Which way does a depolarisation peak move, and how far?

Consider a model film of Fe-doped SrTiO₃ in which oxygen-vacancy dipoles reorient with a single relaxation time τ(T) = τ₀ exp(W/kT), where k is Boltzmann's constant. The film is poled, cooled to T₀ and short-circuited. It then has a uniform polarisation P₀ normal to its electrodes and zero internal field. Heating follows T = T₀ + bt with constant b > 0.

One parameter is now changed at a time: b, τ₀, W or P₀. Predict the new peak temperature and peak current.

THE TOOLS

At zero field dP/dt = −P/τ. Counting the depolarisation current density J = −dP/dt as positive,

P(T) = P₀ exp[−(1/b) ∫ dT′/τ(T′)], integrated from T₀ to T,
J(T) = P(T)/τ(T).

Pause: J is a falling charge times a rising rate. Where do the two balance?

Differentiation gives d ln J/dT = W/(kT²) − 1/(bτ), which vanishes at

b W τ(Tₘ) = k Tₘ².

The ratio of the first term to the second, bWτ/(kT²), falls as T rises. The slope therefore changes sign once, from plus to minus, and Tₘ is the maximum if T₀ < Tₘ.

With xₘ = W/(kTₘ) the peak condition becomes

xₘ² exp(xₘ) = W/(k b τ₀).

Taking logarithms and differentiating gives the response to small changes:

d ln Tₘ = [d ln b + d ln τ₀ + (xₘ + 1) d ln W]/(xₘ + 2).

The height follows from J = P/τ and the peak condition:

J(Tₘ) = b xₘ P(Tₘ)/Tₘ.

Substituting W/(kT′) = xₘ + s in the integral gives the share of charge left at the peak:

P(Tₘ)/P₀ = exp[−∫ exp(−s)/(1 + s/xₘ)² ds], with s from 0 to W/(kT₀) − xₘ.

THE REFERENCE RUN

Take T₀ = 200 K and b = 0.1 K/s, with assumed values W = 0.9 eV and τ₀ = 10⁻¹³ s. Then xₘ = 34.4, the peak lies at Tₘ = 303.5 K, and a share 0.388 of the charge is still in the film there.

CHANGE 1: HEAT TEN TIMES FASTER

Pause: does the peak move up or down? Does its height grow tenfold?

Reasoning: the film spends less time at each temperature, so charge survives to higher temperature and Tₘ rises. The current grows because charge leaves faster, but xₘ/Tₘ falls, which works against the factor of ten.

Calculation: the small-change formula estimates a shift of Tₘ ln 10/(xₘ + 2) = 19.2 K. Solving the peak condition gives 20.4 K, hence Tₘ = 323.9 K. The shift exceeds the estimate because xₘ decreases along the way. The height is multiplied by 8.81.

CHANGE 2: MAKE τ₀ TEN TIMES LONGER, WITH b RESTORED

Pause: compare this with change 1 before calculating.

Reasoning: P(T) and the peak condition contain b and τ₀ through the product bτ₀. The curve P(T) is therefore the same as in change 1, and so is Tₘ. But J = −b dP/dT, and b is ten times smaller than in change 1, so J is one tenth as large at every temperature.

Calculation: Tₘ = 323.9 K again, while the height is 0.881 times the reference. Equal peak shifts thus come with opposite changes of height.

CHANGE 3: RAISE W TO AN ASSUMED 0.95 eV

Pause: W rises by 5.56 percent. Does Tₘ rise by more or by less than that?

Reasoning: a higher barrier delays release. The coefficient (xₘ + 1)/(xₘ + 2) is below one, so Tₘ rises by a slightly smaller percentage.

Calculation: Tₘ = 319.9 K, a rise of 5.40 percent. The height falls to 0.950 times the reference.

CHANGE 4: DOUBLE P₀, WITH τ(T) UNCHANGED

Pause: can a larger charge shift the peak?

Reasoning and calculation agree at once: P₀ multiplies J and is absent from the peak condition. Tₘ stays at 303.5 K and the height doubles.

How do the four changes shift and rescale the current peak as a whole? The curves show J(T) in units of the reference peak current, with b = 0.1 K/s, W = 0.9 eV and τ₀ = 10⁻¹³ s except where a change replaces one of them; the current of change 1 is divided by ten, which makes it coincide with that of change 2. Changes 1 and 2 carry the peak furthest up in temperature and change 3 almost as far, while change 4 only makes it taller.

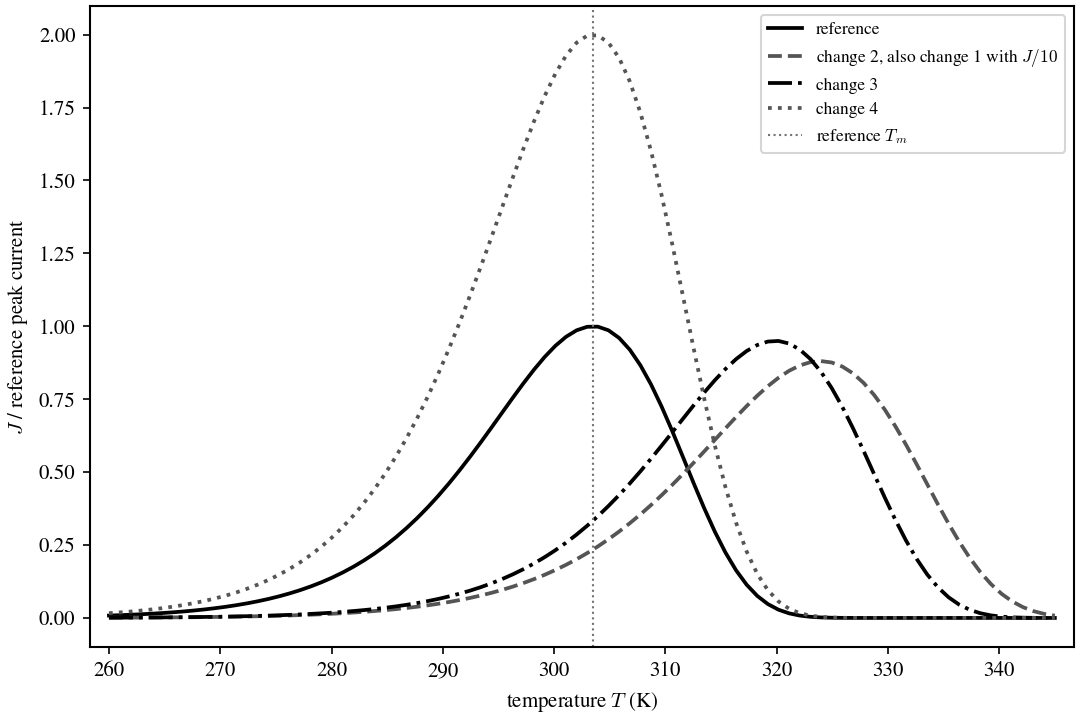

WHICH CHANGES ALTER THE INITIAL RISE AND τ(T)?

Pause: name them before reading on.

Plotted against 1/T, ln J has the slope

d ln J/d(1/T) = −W/k + T²/(bτ).

Far enough below the peak the first term dominates: in the reference run at 260 K the second has 0.23 percent of its size. The limiting slope −W/k steepens in change 3 and stays the same in the other three.

The relaxation time follows from the remaining charge:

τ(T) = P(T)/J(T), with P(T) = (1/b) ∫ J dT′ from T to ∞.

Changing b or P₀ leaves this τ(T) unaltered. Change 2 multiplies it by ten at every temperature. Change 3 multiplies it by exp(ΔW/kT), where ΔW is the increase in W; at the reference peak temperature this factor is 6.77.